# Steady oxide skin on a silicon-containing block in oxygen plasma

A silicon-containing block in oxygen plasma turns into oxide at its surface, and the oxide slows further attack. Growth and sputtering of this skin balance at a thickness

$$x_*=\lambda\ln\frac{a r_0}{s},\qquad a r_0>s,$$

and the polymer beneath then recedes at $s/a$. An organic block that etches at $r$ is removed with a steady selectivity $S_*=ar/s$. The derivation below also gives the loss that accumulates before the balance is reached.

## Premises and conventions

All thicknesses are measured along the film normal. All rates are positive and are thicknesses lost or converted per unit time.

1. The problem is one-dimensional. Each block is attacked from its top surface, and its area stays fixed.
2. Beneath a skin of thickness $x$, the silicon-containing polymer is converted at the rate
 $$v(x)=r_0e^{-x/\lambda}.$$
 Here $r_0$ is the rate for a bare surface and $\lambda$ is the attenuation length.
3. A volume of polymer yields $a$ times that volume of oxide. The oxide stays in contact with the polymer as the interface sinks.
4. While a skin is present, sputtering removes oxide thickness at the constant rate $s$.
5. The organic block leaves no skin and etches at the constant rate $r$.
6. The parameters $r_0,\lambda,a,s,r$ are positive and constant in time, and the silicon-containing polymer is not used up.

The factor $a$ follows from silicon conservation if all silicon of the converted polymer enters the skin. Let $n_P$ and $n_O$ be the numbers of silicon atoms per volume in polymer and oxide. A polymer volume $V$ supplies $n_PV$ atoms, which fill an oxide volume $aV$. Hence $n_PV=n_OaV$, and

$$a=\frac{n_P}{n_O}.$$

## Balance of the skin

During a time $dt$, a polymer thickness $v\,dt$ is converted. Since the area is fixed, the volume ratio is also a thickness ratio, so the skin gains $av\,dt$. Sputtering takes away $s\,dt$. Therefore

$$\frac{dx}{dt}=a r_0e^{-x/\lambda}-s. \tag{1}$$

Define the ratio of oxide production on a bare surface to sputtering,

$$\rho=\frac{a r_0}{s}.$$

A steady skin has $dx/dt=0$, which gives $e^{-x_*/\lambda}=1/\rho$, or

$$x_*=\lambda\ln\rho. \tag{2}$$

This thickness is positive when $\rho>1$. The right-hand side of (1) decreases strictly with $x$, so there is one such thickness.

## Approach to the steady state

To show that the skin reaches this thickness, set $u=e^{x/\lambda}$. The chain rule and (1) give

$$\frac{du}{dt}=\frac{u}{\lambda}\left(\frac{a r_0}{u}-s\right)=\frac{s}{\lambda}(\rho-u).$$

This equation is linear. With $\tau=\lambda/s$ and an initial skin $x_0\ge0$, its solution is

$$u(t)=\rho+\left(e^{x_0/\lambda}-\rho\right)e^{-t/\tau}.$$

For $\rho>1$, $u(t)$ lies between its initial value and $\rho$, so it never falls below 1 and $x$ never becomes negative. As $t\to\infty$, $u\to\rho$ and $x\to x_*$. The limit does not depend on the initial skin.

For a surface that starts bare, $x_0=0$ and

$$x(t)=\lambda\ln\left[\rho-(\rho-1)e^{-t/\tau}\right]. \tag{3}$$

The bracket rises from 1 to $\rho$, so the skin thickens steadily towards $x_*$.

**No lasting skin.** If $\rho<1$, a bare surface produces oxide more slowly than sputtering can remove it. The oxide is removed as it forms, $x$ stays at zero, and the polymer recedes at $r_0$. An initial skin disappears in a finite time, because $u$ falls towards $\rho<1$ and reaches 1 on the way. At $\rho=1$ the steady thickness is zero and the two rates $r_0$ and $s/a$ coincide.

## Recession and steady selectivity

For $\rho>1$, insert (2) into the conversion rate:

$$v_*=r_0e^{-x_*/\lambda}=\frac{r_0}{\rho}=\frac{s}{a}. \tag{4}$$

The silicon count confirms this result. The polymer feeds $n_Pv_*=n_Ps/a=n_Os$ silicon atoms per area and time into the skin, and sputtering removes $n_Os$.

Since the skin thickness is constant, its outer surface also sinks at $s/a$. The organic block etches at $r$, so

$$S_*=\frac{r}{v_*}=\frac{ar}{s}. \tag{5}$$

Neither $r_0$ nor $\lambda$ enters (5). If $r_0$ is doubled, the skin thickens by $\lambda\ln2$, and this brings the conversion rate back to $s/a$.

## Loss during a finite etch

The parameters $r_0$ and $\lambda$ do affect the polymer lost while the skin builds up. Let $y(t)=\int_0^t v\,dt'$ be the polymer thickness converted since the start. Equation (1) can be written as $av=dx/dt+s$. Integration from a bare surface gives

$$y(t)=\frac{st+x(t)}{a}. \tag{6}$$

The first part, $st/a$, is the loss at the steady rate. The second, $x(t)/a$, is the polymer whose oxide is still present in the skin. It tends to $x_*/a$, a fixed start-up loss.

The organic block has meanwhile lost $rt$. The selectivity averaged over the etch is therefore

$$\bar S(t)=\frac{rt}{y(t)}=\frac{ar/s}{1+x(t)/(st)}. \tag{7}$$

It lies below $S_*$ at every finite time $t>0$, because $x(t)>0$. It tends to $S_*$ as $t\to\infty$, because $x(t)$ stays below $x_*$ while $st$ grows without bound.

For an organic block of initial thickness $H$, the clearing time is $t_c=H/r$. Equations (3), (6) and (7), evaluated at $t_c$, give the skin, the polymer loss and the average selectivity at clearing.

## Numerical illustration: PMMA-b-polyhedral silsesquioxane methacrylate

Take a model film in which both blocks are exposed, start bare and have the thickness $H=$ 40 nm. PMMA is the organic block, and the silsesquioxane methacrylate is the silicon-containing block. The following parameters are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Silicon density in the polymer, $n_P$ | 5 nm⁻³ |
| Silicon density in the skin, $n_O$ | 20 nm⁻³ |
| Bare conversion rate, $r_0$ | 1 nm/s |
| Attenuation length, $\lambda$ | 0.5 nm |
| Sputter rate of the skin, $s$ | 0.02 nm/s |
| Etch rate of PMMA, $r$ | 2 nm/s |

**Steady state.** The silicon densities give $a=$ 0.250, and hence $\rho=$ 12.5. This exceeds 1, so a lasting skin forms. Its steady thickness is $x_*=$ 1.26 nm, the polymer beneath recedes at $s/a=$ 0.0800 nm/s, and the steady selectivity is $S_*=$ 25.

**At clearing.** The PMMA is cleared after $t_c=$ 20 s, which is shorter than the relaxation time $\tau=$ 25 s. By (3), the skin has then reached 0.996 nm. Equation (6) gives the polymer loss:

- loss at the steady rate, $st_c/a$: 1.60 nm
- polymer represented by the skin, $x(t_c)/a$: 3.98 nm
- total, $y(t_c)$: 5.58 nm

The silicon-containing block keeps 34.4 nm of polymer beneath its skin. The average selectivity at clearing is $\bar S(t_c)=$ 7.16, compared with the steady value of 25. In this model, the larger part of the polymer loss comes from building the skin.

The average selectivity at clearing, $\bar S(t_c)$, is plotted against the initial thickness $H$ of both blocks for three attenuation lengths, with the other parameters as in the table. It rises with $H$ towards the same steady value $S_*=$ 25 for every $\lambda$. A longer attenuation length lowers the curve, because more polymer is lost in building the thicker skin.

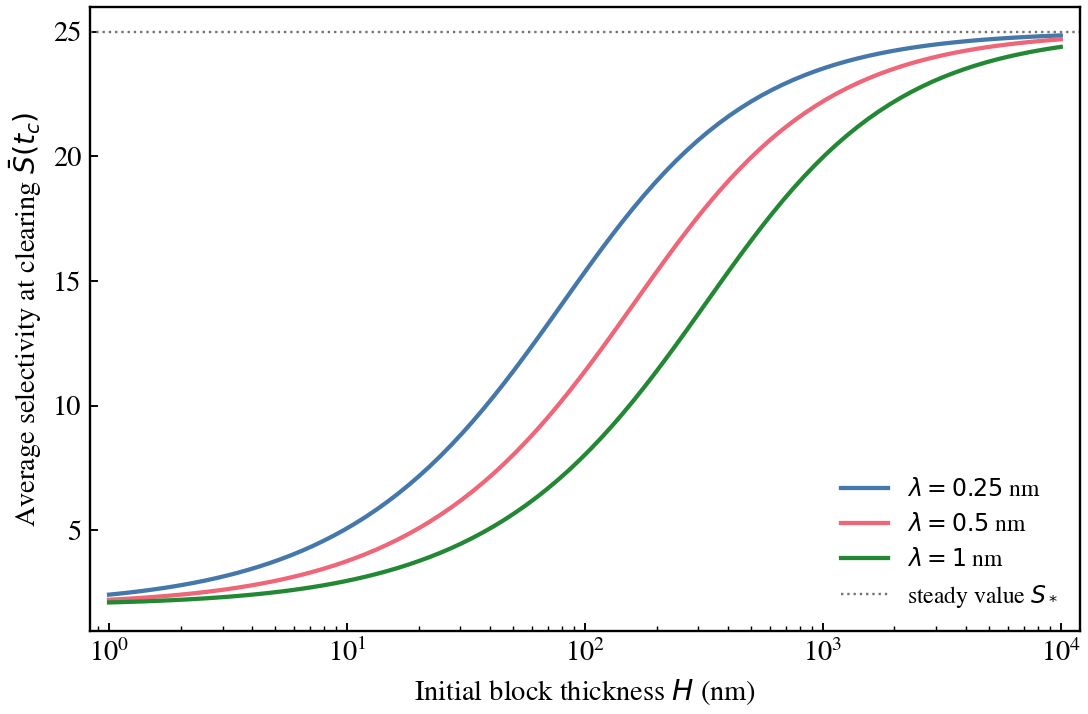

